# The five-sixths and one-half power removal law

Dear colleague,

When you thicken your slurry with glycerol to twice its viscosity, and leave the pressure $P$ and the relative speed $V$ alone, the model below predicts a removal rate larger by the factor $\sqrt2$. It follows from the law

$$
RR\;\propto\;\eta^{1/2}\,P^{5/6}\,V^{1/2},
$$

which at fixed viscosity $\eta$ reads $RR\propto P^{5/6}V^{1/2}$. The pressure exponent is the sum of $1/3$ from the elastic contact of an abrasive and $1/2$ from the slurry film. I derive the two parts separately and then multiply them.

## Premises

Here $RR$ is the thickness removed per unit time, $P$ is the applied load per unit wafer area, and film pressures are measured from ambient.

1. **Load sharing.** Compliant pad asperities reach across the slurry film and press abrasives against the wafer. These contacts carry a fixed share $\phi$ of the load, with $0<\phi<1$, and the film carries the share $1-\phi$.
2. **Abrasives.** There are $n$ loaded abrasives per unit wafer area, all spheres of radius $R$, and they share their load equally. Each contact with the wafer is elastic, smooth and independent of its neighbours, and its radius $a$ is small compared with $R$. Tangential forces do not change $a$.
3. **Film.** The slurry is Newtonian and incompressible, with uniform viscosity. It flows steadily in a gap that is thin compared with its length, without slip at the walls. Inertia and gravity are dropped, and the asperities do not disturb the flow.
4. **Pad shape.** The pad surface consists of equal inclined lands of length $L$ along the sliding direction, wide enough for the flow to be two-dimensional. The grooves between them are at ambient pressure, and their area is not counted. Each gap narrows linearly from $(1+K)h_0$ to $h_0$, with fixed $K>0$. The minimum thickness $h_0$ adjusts to the load.
5. **Removal.** The rate is proportional to the contact radius and to the mean shear stress $\bar\tau$ that the film exerts on the wafer:
$$
RR=k\,a\,\bar\tau .
$$
The coefficient $k$ has the unit $1/(\mathrm{Pa\,s})$.

The quantities $k$, $n$, $R$, $\phi$, $K$, $L$ and the elastic constants do not depend on $P$, $V$ or $\eta$. For your experiment this means that glycerol enters through the viscosity alone.

## Step 1: the contact radius

Let $F$ be the normal force on one abrasive. Define the contact modulus $E^*$ by

$$
\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2},
$$

where $E_i$ and $\nu_i$ are the Young's moduli and Poisson ratios of abrasive and wafer film. Since $a\ll R$, each body responds near the contact as an elastic half-space. By Boussinesq's solution, a normal point force $F$ produces at distance $s$ along the surface a combined normal displacement $F/(\pi E^*s)$ of the two bodies.

Try the Hertz pressure

$$
p_c(r)=p_0\sqrt{1-r^2/a^2},\qquad r\le a .
$$

To find the displacement at radius $r$, use polar coordinates centred on that point. Let $s$ be the signed distance along a chord and $\theta$, from $0$ to $\pi$, its direction. The area element $|s|\,ds\,d\theta$ cancels the factor $1/|s|$ of the point-force solution. Along the chord,

$$
p_c=\frac{p_0}{a}\sqrt{a^2-r^2\sin^2\theta-(s+r\cos\theta)^2}.
$$

The integral over $s$ is the area of a half-disc of squared radius $a^2-r^2\sin^2\theta$, apart from the prefactor. Therefore

$$
u_c(r)=\frac{1}{\pi E^*}\frac{p_0}{a}\int_0^\pi\frac{\pi}{2}\left(a^2-r^2\sin^2\theta\right)d\theta
=\frac{\pi p_0}{4E^*a}\left(2a^2-r^2\right).
$$

For the surfaces to touch throughout $r\le a$, this displacement must equal $\delta-r^2/(2R)$, where $\delta$ is the approach of the two bodies and $r^2/(2R)$ is the initial gap under the sphere. The $r^2$ terms agree if

$$
\frac{\pi p_0}{4E^*a}=\frac1{2R}.
$$

The constant terms fix $\delta$. The total force is

$$
F=\int_0^a p_c(r)\,2\pi r\,dr=\frac{2\pi}{3}a^2p_0,
\qquad\text{so}\qquad p_0=\frac{3F}{2\pi a^2}.
$$

Putting this $p_0$ into the touching condition gives $a^3=3FR/(4E^*)$. Premises 1 and 2 give $F=\phi P/n$, so

$$
a=\left(\frac{3R\phi P}{4E^*n}\right)^{1/3}\propto P^{1/3}.
$$

Neither speed nor viscosity enters the contact radius.

## Step 2: flow under one land

Work in the frame of the pad. The wafer is the plane $z=0$ and moves at speed $V$ in the $+x$ direction. The land is at rest at $z=h(x)$, with

$$
h(x)=h_0H(x),\qquad H(x)=1+K\left(1-\frac{x}{L}\right),\qquad 0\le x\le L .
$$

Because the wafer is flat, the gap in this frame does not change with time. In a thin gap the pressure $p$ is uniform across $z$, and the force balance along $x$ is

$$
\eta\,\frac{\partial^2u}{\partial z^2}=\frac{dp}{dx},\qquad u(0)=V,\quad u(h)=0 .
$$

Two integrations and the wall conditions give

$$
u=V\left(1-\frac zh\right)+\frac{1}{2\eta}\frac{dp}{dx}\,z(z-h).
$$

The flow per unit width is then

$$
q=\int_0^hu\,dz=\frac{Vh}{2}-\frac{h^3}{12\eta}\frac{dp}{dx}.
$$

The slurry is incompressible, so $q$ is independent of $x$. Write $q=Vh_0H_m/2$, which defines the constant $H_m$, and solve for the pressure gradient:

$$
\frac{dp}{dx}=\frac{6\eta V}{h_0^2}\left(\frac1{H^2}-\frac{H_m}{H^3}\right).
$$

The pressure is zero at both ends of the land, so the integral of this gradient vanishes. With $dx=-(L/K)\,dH$, the condition is

$$
\int_1^{1+K}\left(\frac1{H^2}-\frac{H_m}{H^3}\right)dH
=\frac{K}{1+K}-\frac{H_m}{2}\,\frac{K(2+K)}{(1+K)^2}=0,
$$

and hence

$$
H_m=\frac{2(1+K)}{2+K}.
$$

Integrating the gradient from the wide end, where $H=1+K$, gives

$$
p=\frac{6\eta VL}{Kh_0^2}\,\frac{(H-1)(1+K-H)}{(2+K)H^2}.
$$

Both factors in the numerator are positive between the ends, so the film pushes wafer and pad apart.

## Step 3: the load sets the film thickness

The mean film pressure is

$$
\bar p=\frac1L\int_0^Lp\,dx=\frac1K\int_1^{1+K}p\,dH .
$$

To integrate, split the fraction in $p$ as

$$
\frac{(H-1)(1+K-H)}{(2+K)H^2}=\frac1H-\frac{1+K}{(2+K)H^2}-\frac1{2+K}.
$$

The three terms contribute $\ln(1+K)$, $-K/(2+K)$ and $-K/(2+K)$. Thus

$$
\bar p=A\,\frac{\eta VL}{h_0^2},\qquad
A=\frac{6}{K^2}\left[\ln(1+K)-\frac{2K}{2+K}\right].
$$

Since $p$ is positive inside the land, $A>0$. The film must carry $\bar p=(1-\phi)P$, which gives

$$
h_0=\left(\frac{A\,\eta VL}{(1-\phi)P}\right)^{1/2}.
$$

A more viscous or faster slurry film is thicker, and a more heavily loaded one is thinner.

## Step 4: the shear stress on the wafer

The film drags the wafer backwards. The magnitude of this stress, counted positive against the wafer's motion, is

$$
\tau=-\eta\left.\frac{\partial u}{\partial z}\right|_{z=0}
=\frac{\eta V}{h}+\frac h2\frac{dp}{dx}.
$$

Insert $h=h_0H$ and the pressure gradient from Step 2:

$$
\tau=\frac{\eta V}{h_0}\left(\frac4H-\frac{3H_m}{H^2}\right).
$$

The average over the land is

$$
\bar\tau=\frac1K\int_1^{1+K}\tau\,dH=B\,\frac{\eta V}{h_0},\qquad
B=\frac1K\left[4\ln(1+K)-\frac{6K}{2+K}\right].
$$

From $A>0$ we have $\frac12\ln(1+K)>K/(2+K)$. The bracket in $B$ is therefore positive, so $B>0$ as well.

A wafer point crosses the land at constant speed, so this average over position is also its average over the crossing time. Now insert the thickness set by the load:

$$
\bar\tau=B\left(\frac{(1-\phi)\,\eta VP}{AL}\right)^{1/2}\propto(\eta VP)^{1/2}.
$$

This is where the square root arises. At fixed $h_0$, the stress would be proportional to $\eta V$. But the load balance makes $h_0$ grow as $(\eta V)^{1/2}$, which cancels half of that exponent. Pressure enters the stress because a heavier load thins the film.

## Step 5: the removal law

Multiply the results of Steps 1 and 4 as premise 5 requires:

$$
\boxed{\,RR=kB\left(\frac{3R\phi}{4E^*n}\right)^{1/3}\left(\frac{1-\phi}{AL}\right)^{1/2}\eta^{1/2}\,V^{1/2}\,P^{5/6}\,}
$$

The pressure exponent is $1/3+1/2=5/6$. Everything in front of $\eta^{1/2}V^{1/2}P^{5/6}$ is constant by the premises, so at fixed viscosity

$$
RR\propto P^{5/6}V^{1/2}.
$$

Three consequences bear on your run.

**Viscosity and speed are interchangeable.** They enter through the product $\eta V$. The thickened slurry must therefore give the same rate as the unthickened slurry at twice the speed, at equal pressure. This gives you a test of the law that needs no value for any elastic or geometric constant.

**The apparent Preston coefficient is not constant.** If you divide your rate by $PV$, the law gives

$$
\frac{RR}{PV}\propto\eta^{1/2}P^{-1/6}V^{-1/2}.
$$

At fixed pressure and speed, this quotient rises with viscosity by the same factor as the rate itself.

**Pressure can offset the thickening.** The rate stays the same when $\eta VP^{5/3}$ stays the same. At fixed speed and doubled viscosity, the new pressure $P'$ must satisfy $(P'/P)^{5/3}=1/2$, so

$$
P'=2^{-3/5}P .
$$

## Your thickened slurry in numbers

Take a model wafer film polished at $P=30$ kPa and $V=1$ m/s. The unthickened slurry has an assumed viscosity of 0.001 Pa s, and glycerol raises it by the factor 2. As the reference reading, set the rate with the unthickened slurry to 3 nm/s. This is a made-up reading, and it fixes $k$.

The remaining parameters are assumed for the model:

- abrasive radius $R=50$ nm and contact modulus $E^*=50$ GPa;
- $n=10^{12}$ loaded abrasives per square metre, carrying the load share $\phi=0.5$;
- land length $L=1$ mm and convergence $K=0.5$.

These give $A=0.131$ and $B=0.844$. For the unthickened slurry, the formulas of Steps 1, 3 and 4 give

$$
a=2.24\ \mathrm{nm},\qquad h_0=2960\ \mathrm{nm},\qquad \bar\tau=285\ \mathrm{Pa}.
$$

The reference reading then fixes $k=RR/(a\bar\tau)=0.00469$ per pascal-second. With $k$ held at this value, the model gives the following three states, all at the same speed:

| Slurry | $P$ (kPa) | $a$ (nm) | $h_0$ (nm) | $\bar\tau$ (Pa) | $RR$ (nm/s) |
|---|---:|---:|---:|---:|---:|
| Unthickened | 30 | 2.24 | 2960 | 285 | 3 |
| Thickened, same pressure | 30 | 2.24 | 4180 | 404 | 4.24 |
| Thickened, reduced pressure | 19.8 | 1.95 | 5150 | 328 | 3 |

In all three states the contact radius is below one twentieth of the abrasive radius, and the slope $Kh_0/L$ of the land is below one hundredth, in keeping with premises 2 and 3.

The second row shows the effect of glycerol alone. The contact radius is unchanged, while the film thickness and the shear stress both rise by $\sqrt2$. The removal rate therefore rises by the factor 1.41, from 3 to 4.24 nm/s. In the third row, lowering the pressure to 19.8 kPa restores the original rate: the shear stress is still above its unthickened value, and the smaller contact radius makes up the difference.

The curve for the thickened slurry lies above the one for the unthickened slurry by the same factor $\sqrt2$ at every pressure shown. Both give the removal rate $RR$ against the pressure $P$ at $V=1$ m/s, with $k$ and the other model parameters held at the values above. The horizontal line at the reference rate meets the unthickened curve at 30 kPa and the thickened curve at 19.8 kPa.

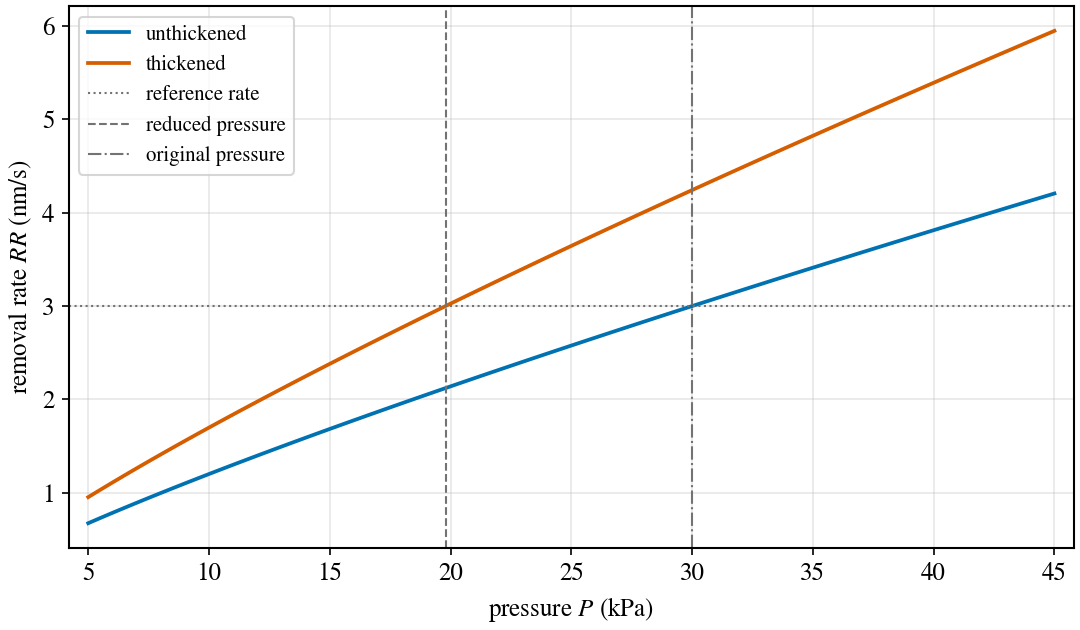

